# Margin comments on averaging a wafer-map classifier over rotations

**The statement.** Let $X$ be a wafer map and $Y\in\{0,1\}$ its label. A finite group $G$ acts on maps and leaves labels unchanged. A classifier $f$, fixed before the wafers are drawn, assigns to each map a probability $f(X)\in[0,1]$ that $Y=1$. Its group average is

$$g(x)=\frac{1}{|G|}\sum_{s\in G} f(sx).$$

If $(sX,Y)$ has the same joint distribution as $(X,Y)$ for every $s\in G$, then

$$E(f-Y)^2-E(g-Y)^2=E(f-g)^2 .$$

The comments below follow one premise, the invariance of the joint distribution, through the proof and then drop it. The case is a donut pattern in resist thickness, where the label states whether the spin-coating step caused the ring.

## Comment 1, on "squared probability error"

The error can be measured against the label $Y$ or against the true conditional probability $\eta(X)=P(Y=1\mid X)$. Conditioning on $X$ gives

$$E(f-Y)^2=E(f-\eta)^2+E[\eta(1-\eta)].$$

The last term does not contain $f$, so it cancels when two classifiers are compared on the same wafers. The risk reduction

$$\Delta=E(f-Y)^2-E(g-Y)^2$$

is therefore the same number under both readings. A positive $\Delta$ means that averaging helps.

## Comment 2, on where the invariance enters

Write $f-Y=(f-g)+(g-Y)$ and square. With no premise on the distribution,

$$\Delta=E(f-g)^2+C,\qquad C=2E[(f-g)(g-Y)].$$

The invariance has one task, which is to remove $C$. Since $g(sx)=g(x)$, replacing $X$ by $sX$ changes the product to $(f(sX)-g(X))(g(X)-Y)$. Under joint invariance this replacement leaves the expectation unchanged for each $s$, so the expectation also equals its mean over $s$. That mean contains

$$\frac{1}{|G|}\sum_{s\in G} f(sX)-g(X)=0,$$

and hence $C=0$.

## Comment 3, on "invariant" without "joint"

The proof moves $X$ while it holds $Y$ fixed, so it uses the distribution of the pair. Joint invariance amounts to two conditions:

- the maps alone have an invariant distribution;
- $\eta(sX)=\eta(X)$ with probability one, for every $s$.

The first follows by summing over $Y$. The second follows because the measure with density $\eta$ relative to the map distribution must be invariant too. Conversely, the two conditions together give back the joint invariance. A test on unlabelled maps addresses the first condition and is silent on the second. Comment 7 shows what this can cost.

## Comment 4, on the first correction

Let $\mu$ be the actual joint distribution of $(X,Y)$, and let $\bar\mu$ be the mean over $s$ of the distributions of $(sX,Y)$. Then $\bar\mu$ is invariant. The identity element contributes $\mu/|G|$ to $\bar\mu$, so $\mu\le|G|\,\bar\mu$ and a density exists:

$$d\mu=(1+a)\,d\bar\mu .$$

The function $a(x,y)$ measures the broken symmetry. By Comment 2 the cross term vanishes under $\bar\mu$, which leaves

$$C=2E_{\bar\mu}[a\,(f-g)(g-Y)].$$

This is linear in $a$, and no step discarded a higher power. With $E(f-g)^2$ taken under the actual distribution, the first correction is thus the whole correction.

The two parts of $\Delta$ scale differently with the classifier. Replace $f$ by $g+\tau(f-g)$, which has the same group average $g$. The term $E(f-g)^2$ is multiplied by $\tau^2$ and $C$ by $\tau$. If $C$ is negative, a small enough positive $\tau$ makes $\Delta$ negative.

## Comment 5, on a donut that has a direction

A perfectly round, centred donut is unchanged by rotation, and then $f=g$ on it. The model here uses a ring with a heavier side. Take the model thickness map

$$t(r,\alpha)=t_0+h(r)\,[1+q\cos(\alpha-\theta)],$$

where $\alpha$ is the azimuth in the notch frame, $\theta$ is the azimuth of the heavier side, and $h(r)$ reaches its maximum $H$ at the ring radius $r_0$. All maps share $t_0$, $h$ and $q$, so a map is specified by $\theta$. The group consists of the four quarter-turns, which shift $\theta$ by multiples of $\pi/2$.

Let the classifier read one site on the ring, at azimuth $\varphi$:

$$f=f_0+w\,[t(r_0,\varphi)-t_0]=m+b\cos(\theta-\varphi),$$

$$m=f_0+wH,\qquad b=wHq .$$

The cosine sums to zero over the four quarter-turns, so $g=m$. In terms of the metrology, $g$ uses the mean thickness of four sites spaced by a quarter-turn.

The assumed parameters are a ring height $H$ of 20 nm, a one-sidedness $q$ of 0.3, a slope $w$ of 0.02 per nm and an offset $f_0$ of 0.05. They give $m$ = 0.450 and $b$ = 0.120, and $f$ stays between 0 and 1.

## Comment 6, on what breaks the symmetry

A dispense arm that stands in a fixed direction relative to the notch can give coat-caused rings a preferred heavier side. Model this by letting the azimuth have the density

$$\frac{1+\kappa_Y\cos\theta}{2\pi},\qquad |\kappa_Y|\le 1,$$

with $\kappa_1$ for rings caused by the coating step and $\kappa_0$ for rings with another cause. Let $p=P(Y=1)$. Averaging over quarter-turns makes $\theta$ uniform within each class, so the function of Comment 4 is $a=\kappa_Y\cos\theta$.

Two means are needed in each class:

$$E[\cos(\theta-\varphi)\mid Y]=\tfrac12\kappa_Y\cos\varphi,\qquad E[\cos^2(\theta-\varphi)\mid Y]=\tfrac12 .$$

The second is free of $\kappa_Y$ because the product of $\cos\theta$ with a squared first harmonic integrates to zero over a full turn. The factor $g-Y$ equals $m-1$ in class 1 and $m$ in class 0. Therefore

$$C=b\cos\varphi\,[m(1-p)\kappa_0-(1-m)p\kappa_1].$$

With the abbreviation

$$c=\cos\varphi\,[(1-m)p\kappa_1-m(1-p)\kappa_0],$$

the risk reduction becomes

$$\Delta=\frac{b^2}{2}-cb .$$

The first term is $E(f-g)^2$, and the second is the price of the dropped premise.

## Comment 7, on the size of the correction

Assume that a share $p$ of 0.4 of the donuts comes from the coating step and that $\kappa_1$ is 0.2. Three cases differ in the site that $f$ reads and in the behaviour of the other rings.

| Case | $E(f-g)^2$ | $C$ | $\Delta$ |
|---|---|---|---|
| A: $\varphi=0$, $\kappa_0=0$ | 0.00720 | −0.00528 | 0.00192 |
| B: $\varphi=0$, $\kappa_0=-p\kappa_1/(1-p)$ | 0.00720 | −0.00960 | −0.00240 |
| C: $\varphi=\pi$, $\kappa_0=0$ | 0.00720 | 0.00528 | 0.0125 |

In case A the correction removes 73.3 percent of the promised reduction. The classifier reads the side on which coat-caused rings tend to be heavier, so part of its dependence on direction is information about the cause. Averaging discards that part together with the rest.

In case B the two classes lean in opposite directions, and their mixture has a uniform $\theta$. The maps alone are then invariant under every rotation, and yet $\Delta$ is negative: averaging makes the classifier worse. The conditional probability $\eta=p(1+\kappa_1\cos\theta)$ shows why, since it depends on the direction. This is the second condition of Comment 3 at work.

In case C the classifier reads the opposite side and its dependence on direction has the wrong sign. Averaging then gains more than $E(f-g)^2$. The correction has no fixed sign.

## Comment 8, on when averaging does harm

Factor the result:

$$\Delta=\frac{b\,(b-2c)}{2}.$$

For $c>0$, averaging raises the risk when $0<b<2c$. The threshold $2c$ is 0.0880 in case A, below the model's $b$, and 0.160 in case B, above it.

Now vary the slope $w$ and adjust $f_0$ so that $m$, and with it $c$, stays fixed. The loss is largest at $b=c$, where $\Delta=-c^2/2$. At that amplitude $f$ has the lowest risk among the classifiers $m+b\cos(\theta-\varphi)$ with the given $m$ and $\varphi$, because the risk of $g$ does not depend on $b$.

The curves for cases A and B dip below zero before they rise. Plotted is $\Delta$ against $b$ for the three cases and for joint invariance, with $m$ = 0.450, $p$ = 0.4 and $\kappa_1$ = 0.2 held fixed. At the model's $b$ = 0.120, case A has already returned to positive values, while case B is still negative.

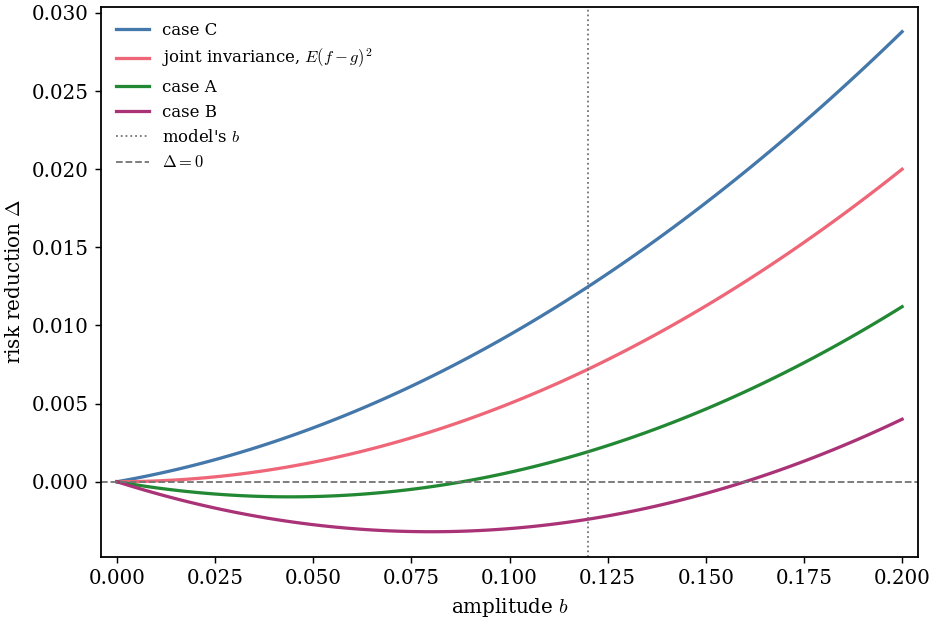

## Comment 9, on checking the sign with labelled wafers

The difference can be measured without a model of the azimuths. For each labelled wafer compute

$$z=(f-Y)^2-(g-Y)^2,$$

whose mean estimates $\Delta$. In the donut model, put $d=f-g$ and expand $z=d^2+2d(m-Y)$. The fourth power of a cosine has mean $3/8$ over a turn, which gives

$$E z^2=\frac{3b^4}{8}-\frac{3b^3c}{2}+2b^2B,\qquad B=p(1-m)^2+(1-p)m^2 .$$

Here $B$ is the risk $E(g-Y)^2$ of the averaged classifier. For $n$ independent wafers the standard error of the mean is $\sqrt{(Ez^2-\Delta^2)/n}$. Requiring it to equal half of $\Delta$ yields

$$n=\frac{4\,(Ez^2-\Delta^2)}{\Delta^2},$$

which is 7530 wafers in case A.

## Comment 10, on restoring the premise

The invariance can be produced by the way wafers are loaded. Suppose that the preferred azimuths are fixed in a tool frame shared by the steps that can write the ring. For a fraction $\lambda$ of the wafers, turn the notch by a quarter-turn multiple drawn uniformly from the four, independently of the cause and of the azimuth in the tool frame, and keep that orientation through those steps. Maps are still recorded in the notch frame.

For the turned wafers the mean of $f-g$ is zero within each class, while the mean of $(f-g)^2$ remains $b^2/2$. The correction therefore shrinks by the factor $1-\lambda$:

$$\Delta=\frac{b^2}{2}-(1-\lambda)\,cb .$$

In case B averaging starts to help once $\lambda$ exceeds $1-b/(2c)$, which is 0.250. At $\lambda=1$ the joint distribution is invariant under quarter-turns, and the risk reduction equals $E(f-g)^2$ again.